# Survivors of vacancy–interstitial recombination

A silicon crystal leaves the melt with vacancies and self-interstitials. On cooling they annihilate in pairs, and the species in excess survives. Two conditions fix both concentrations at every temperature: the conserved difference of the populations, and the equilibrium value of their product.

## Premises and conventions

Let $C_V$ and $C_I$ be the concentrations of vacancies and self-interstitials. They are counted per unit of a fixed reference volume of the crystal, so that thermal expansion alone leaves them unchanged. The premises are as follows.

1. The defects are uniformly distributed in a material element of the crystal, and no defects cross its boundary.
2. The element contains no sinks or sources such as surfaces, dislocations, voids or defect clusters. The one process that changes the defect numbers is
$$
I+V\rightleftharpoons 0 ,
$$
where $0$ denotes the perfect lattice.
3. The defects are neutral, dilute and without mutual interaction apart from this reaction. Each species has an equilibrium concentration, $C_V^{\rm eq}(T)$ or $C_I^{\rm eq}(T)$, at fixed pressure.
4. Cooling is slow enough for the reaction to stay at local equilibrium. A sufficient condition for this is derived below.

Define
$$
\Delta=C_V-C_I,\qquad P(T)=C_I^{\rm eq}(T)\,C_V^{\rm eq}(T).
$$
Vacancy-rich material has $\Delta>0$.

## The conserved difference

Each recombination removes one vacancy and one interstitial. Each thermal generation event creates one of each. If $r$ is the net recombination rate per reference volume, then
$$
\frac{dC_V}{dt}=-r,\qquad \frac{dC_I}{dt}=-r .
$$
Subtraction gives
$$
\frac{d\Delta}{dt}=0 .
$$
This step uses no property of $r$. The difference therefore keeps its initial value throughout cooling, whatever the temperature dependence of the reaction rate.

## The equilibrium product

For dilute, ideal defects the chemical potential depends on concentration through $k_BT\ln C$. A defect species that can exchange freely with sources and sinks has zero chemical potential at $C=C^{\rm eq}$. Hence
$$
\mu_V=k_BT\ln\frac{C_V}{C_V^{\rm eq}},\qquad
\mu_I=k_BT\ln\frac{C_I}{C_I^{\rm eq}} .
$$
Up to a constant, the corresponding free energy per reference volume is
$$
g=k_BT\left[C_V\left(\ln\frac{C_V}{C_V^{\rm eq}}-1\right)
+C_I\left(\ln\frac{C_I}{C_I^{\rm eq}}-1\right)\right],
$$
because $\partial g/\partial C_V=\mu_V$ and $\partial g/\partial C_I=\mu_I$.

In the closed element, $C_V=C_I+\Delta$ with $\Delta$ fixed. The derivative along the permitted path is then
$$
\left(\frac{dg}{dC_I}\right)_\Delta=\mu_I+\mu_V
=k_BT\ln\frac{C_I C_V}{P}.
$$
It vanishes when
$$
C_I C_V=P .
$$
The second derivative is $k_BT(1/C_I+1/C_V)$, which is positive. The stationary point is therefore the minimum. Local equilibrium fixes the product of the concentrations, while the conservation law prevents each concentration from relaxing separately to its own equilibrium value.

## Solving for the survivors

Substitute $C_I=C_V-\Delta$ into the product condition:
$$
C_V^2-\Delta C_V-P=0 .
$$
The product of the two roots is $-P<0$, so one root is positive and the other negative. A concentration must be positive. With
$$
w=\sqrt{\frac{\Delta^2}{4}+P},
$$
the physical solution is
$$
\boxed{C_V=\frac{\Delta}{2}+w,\qquad C_I=-\frac{\Delta}{2}+w .}
$$
The second expression follows from $C_I=C_V-\Delta$. It is positive because $w>|\Delta|/2$. Multiplication confirms the product:
$$
C_VC_I=w^2-\frac{\Delta^2}{4}=P .
$$
Addition gives $C_V+C_I=2w$.

For $\Delta>0$, subtracting two nearly equal numbers in the formula for $C_I$ can be avoided by writing
$$
C_I=\frac{P}{C_V}=\frac{P}{\Delta/2+w}.
$$

## What happens as the product falls

At fixed $\Delta$, differentiation with respect to $P$ gives
$$
\frac{\partial C_V}{\partial P}=\frac{\partial C_I}{\partial P}
=\frac{1}{2w}=\frac{1}{C_V+C_I}>0 .
$$
A fall in $P$ lowers both concentrations by equal amounts, as pair recombination requires. For $\Delta>0$ the limits are
$$
C_V\to\Delta,\qquad C_I\to0\qquad (P\to0).
$$

Bounds at nonzero $P$ follow from the product condition. Since $C_V=\Delta+C_I>\Delta$,
$$
C_I=\frac{P}{C_V}<\frac{P}{\Delta},
\qquad
\Delta<C_V<\Delta+\frac{P}{\Delta}.
$$
Inserting the upper bound on $C_V$ into $C_I=P/C_V$ gives
$$
\frac{P/\Delta}{1+P/\Delta^2}<C_I<\frac{P}{\Delta}.
$$
The ratio $P/\Delta^2$ thus controls how closely the majority concentration approaches $\Delta$ and the minority concentration approaches $P/\Delta$.

A convenient dividing point is $P=\Delta^2/4$, where the two terms under the square root are equal. There,
$$
C_V=\frac{\sqrt2+1}{2}\,\Delta,\qquad
C_I=\frac{\sqrt2-1}{2}\,\Delta .
$$

## Supersaturation of the majority species

Define the vacancy supersaturation ratio $\sigma=C_V/C_V^{\rm eq}$. The product condition gives
$$
\sigma=\frac{C_V}{C_V^{\rm eq}}=\frac{C_I^{\rm eq}}{C_I}.
$$
Vacancies are supersaturated by the same factor by which interstitials are undersaturated.

To find when $\sigma>1$, differentiate at fixed $P$:
$$
\frac{\partial C_V}{\partial\Delta}
=\frac12+\frac{\Delta}{4w}
=\frac{C_V}{C_V+C_I}>0 .
$$
At $\Delta=C_V^{\rm eq}-C_I^{\rm eq}$, the square root is $w=(C_V^{\rm eq}+C_I^{\rm eq})/2$, and hence $C_V=C_V^{\rm eq}$. Since $C_V$ increases with $\Delta$,
$$
\sigma>1\quad\Longleftrightarrow\quad
\Delta>C_V^{\rm eq}(T)-C_I^{\rm eq}(T).
$$
The chemical potential of the surviving vacancies is $\mu_V=k_BT\ln\sigma$.

## When the reaction keeps up with cooling

The local-equilibrium premise can be tested with mass-action kinetics. Let $\kappa(T)$ be the recombination coefficient. Pairs disappear at the rate $\kappa C_IC_V$. In the dilute crystal their thermal generation rate is independent of the defect concentrations. Detailed balance at $C_I^{\rm eq}$ and $C_V^{\rm eq}$ sets that generation rate to $\kappa P$, so
$$
\frac{dC_I}{dt}=\frac{dC_V}{dt}=-\kappa(C_IC_V-P).
$$

Denote the local-equilibrium solutions at the current temperature by $\bar C_I$ and $\bar C_V$. Both actual concentrations have the same difference $\Delta$, so they deviate by the same amount $\delta$:
$$
C_I=\bar C_I+\delta,\qquad C_V=\bar C_V+\delta .
$$
Since $\bar C_I\bar C_V=P$ and $\bar C_I+\bar C_V=2w$,
$$
C_IC_V-P=\delta(2w+\delta).
$$

**Constant temperature.** Here $\bar C_I$ is constant, and
$$
\frac{d\delta}{dt}=-\kappa\delta(2w+\delta).
$$
For an initial excess $\delta_0>0$, put $u=1/\delta$. Then $du/dt=\kappa(2wu+1)$, a linear equation. Its solution, converted back to $\delta$, is
$$
\delta(t)=\frac{2w\,\delta_0e^{-2w\kappa t}}
{2w+\delta_0\left(1-e^{-2w\kappa t}\right)} .
$$
The excess decays to zero, and its final decay rate is $2w\kappa$.

**Cooling.** Now $\bar C_I$ decreases with time. Define its fractional rate of decrease as
$$
\gamma=-\frac{1}{\bar C_I}\frac{d\bar C_I}{dt}>0,
$$
and the relative lag as $y=\delta/\bar C_I$. Inserting $C_I=\bar C_I+\delta$ into the rate equation gives
$$
\frac{d\delta}{dt}=-\kappa\delta(2w+\delta)-\frac{d\bar C_I}{dt}.
$$
Division by $\bar C_I$, together with the derivative of the quotient $\delta/\bar C_I$, gives
$$
\frac{dy}{dt}=-\kappa y(2w+\delta)+\gamma(1+y).
$$
If the element starts at equilibrium, $y=0$ initially. At $y=0$ the derivative equals $\gamma>0$, so $y$ cannot become negative. For $y\ge0$,
$$
\frac{dy}{dt}\le-(2w\kappa-\gamma)y+\gamma .
$$

Suppose that $\gamma\le\eta\,2w\kappa$ throughout cooling, with a constant $\eta<1$. If $y>\eta/(1-\eta)$, then
$$
(2w\kappa-\gamma)y>(1-\eta)2w\kappa\,\frac{\eta}{1-\eta}
=\eta\,2w\kappa\ge\gamma ,
$$
and $dy/dt<0$. A trajectory starting at $y=0$ therefore cannot cross above this value:
$$
0\le\frac{C_I-\bar C_I}{\bar C_I}\le\frac{\eta}{1-\eta}.
$$
A value $\eta\ll1$ is thus sufficient for local equilibrium. For $\Delta>0$ the same absolute lag is a smaller fraction of $\bar C_V$, because $\bar C_V>\bar C_I$.

## Temperature dependence

Let $H_V$ and $H_I$ be the formation enthalpies, taken as constant over the cooling interval. The van 't Hoff relation at constant pressure is
$$
\frac{d\ln C_j^{\rm eq}}{dT}=\frac{H_j}{k_BT^2},\qquad j=V,I .
$$
Integration from the melting temperature $T_m$ gives
$$
C_j^{\rm eq}(T)=C_{j,m}\exp\left[-\frac{H_j}{k_B}
\left(\frac1T-\frac1{T_m}\right)\right],
$$
where $C_{j,m}=C_j^{\rm eq}(T_m)$. With $H=H_V+H_I$ and $P_m=C_{V,m}C_{I,m}$, multiplication gives
$$
P(T)=P_m\exp\left[-\frac{H}{k_B}
\left(\frac1T-\frac1{T_m}\right)\right].
$$

Let the element be at equilibrium at $T_m$ and closed thereafter. Its conserved difference is
$$
\Delta=C_{V,m}-C_{I,m}.
$$
If $0<\Delta^2<4P_m$, setting $P(T_\times)=\Delta^2/4$ and taking the logarithm gives the dividing temperature:
$$
\frac1{T_\times}=\frac1{T_m}+\frac{k_B}{H}\ln\frac{4P_m}{\Delta^2}.
$$

The lag bound can also be made explicit. For a constant cooling rate $q=-dT/dt>0$, the relations $d\bar C_I/dP=1/(2w)$ and $P=\bar C_I\bar C_V$ give
$$
\gamma=\frac{Hq}{k_BT^2}\,\frac{\bar C_V}{\bar C_V+\bar C_I}
<\frac{Hq}{k_BT^2}.
$$
Let $T_f$ be the final temperature and take $\kappa$ as constant. Since $T\ge T_f$ and $2w>\Delta>0$, a permissible choice is
$$
\eta=\frac{Hq}{k_BT_f^2\,\kappa\Delta},
$$
provided that this value is below 1.

## Numerical illustration: cooling a vacancy-rich Czochralski crystal

Consider a model of vacancy-rich Czochralski silicon cooled from its melting point to 1100 °C, or $T_f=$ 1373.15 K. The following parameters are assumed:

- melting temperature $T_m=$ 1685 K;
- equilibrium concentrations at $T_m$: $C_{V,m}=$ 7 × 10¹⁴ cm⁻³ and $C_{I,m}=$ 5 × 10¹⁴ cm⁻³;
- formation enthalpies $H_V=$ 4.0 eV and $H_I=$ 4.2 eV;
- cooling rate $q=$ 0.03 K/s and constant recombination coefficient $\kappa=$ 10⁻¹³ cm³/s.

The conserved difference is
$\Delta=$ 2.00 × 10¹⁴ cm⁻³. The lag parameter is $\eta=$ 7.57 × 10⁻⁵, so the local-equilibrium solution applies to this model with a relative interstitial lag of at most 7.57 × 10⁻⁵.

At $T_f$ the equilibrium concentrations are $C_V^{\rm eq}=$ 1.34 × 10¹² cm⁻³ and $C_I^{\rm eq}=$ 7.02 × 10¹¹ cm⁻³. Their product is $P=$ 9.42 × 10²³ cm⁻⁶, and $P/\Delta^2=$ 2.36 × 10⁻⁵. The dividing temperature is $T_\times=$ 1585 K, which lies within the cooling interval. The boxed formulas give:

| Temperature | $C_V$ (cm⁻³) | $C_I$ (cm⁻³) |
|---|---:|---:|
| $T_m$ | 7 × 10¹⁴ | 5 × 10¹⁴ |
| $T_\times$ | 2.41 × 10¹⁴ | 4.14 × 10¹³ |
| $T_f$ | 2.00 × 10¹⁴ | 4.71 × 10⁹ |

During cooling, 5.00 × 10¹⁴ pairs per cm³ recombine. The surviving vacancies are 28.6 percent of the initial vacancies. Their concentration exceeds $\Delta$ by the remaining interstitial concentration, 4.71 × 10⁹ cm⁻³.

The vacancy supersaturation ratio is $\sigma=$ 149, which corresponds to a chemical potential $\mu_V=$ 0.592 eV. Recombination has brought the product $C_IC_V$ to equilibrium, yet it leaves the vacancies supersaturated because the closed element has no sink for the conserved excess.

The concentrations $C_V$ and $C_I$ are plotted on a logarithmic scale against temperature, together with their equilibrium values, for fixed $\Delta=$ 2.00 × 10¹⁴ cm⁻³, $H_V=$ 4.0 eV and $H_I=$ 4.2 eV. Each species starts at its equilibrium value at $T_m$; on cooling below $T_\times$, $C_V$ levels off towards $\Delta$ while $C_I$ keeps falling steeply. The vertical gap between $C_V$ and $C_V^{\rm eq}$ equals that between $C_I^{\rm eq}$ and $C_I$ at every temperature, and it widens as the crystal cools.

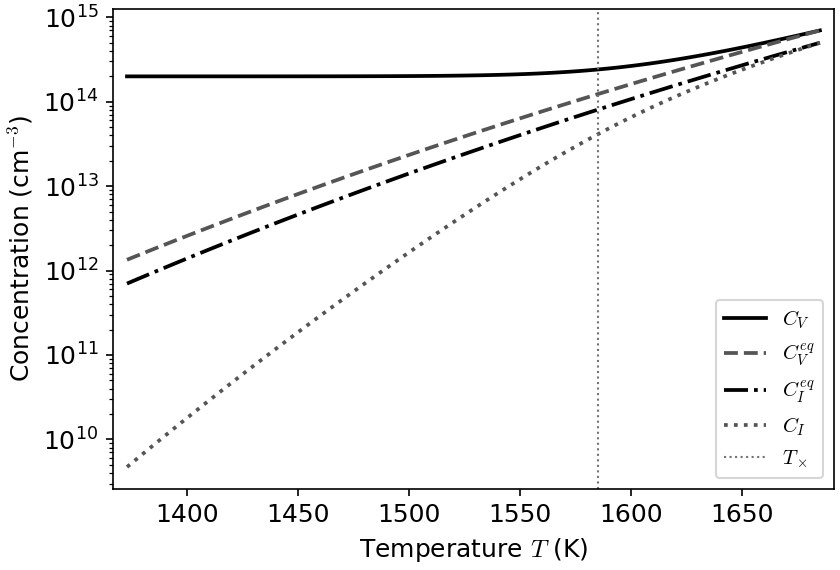

The result also depends on the difference of the two initial populations. At fixed $C_{I,m}$,
$$
\frac{\partial\ln\Delta}{\partial\ln C_{V,m}}=\frac{C_{V,m}}{\Delta},
$$
which equals 3.50 here. A 1 percent increase in the assumed $C_{V,m}$ therefore raises the conserved vacancy excess by 3.50 percent.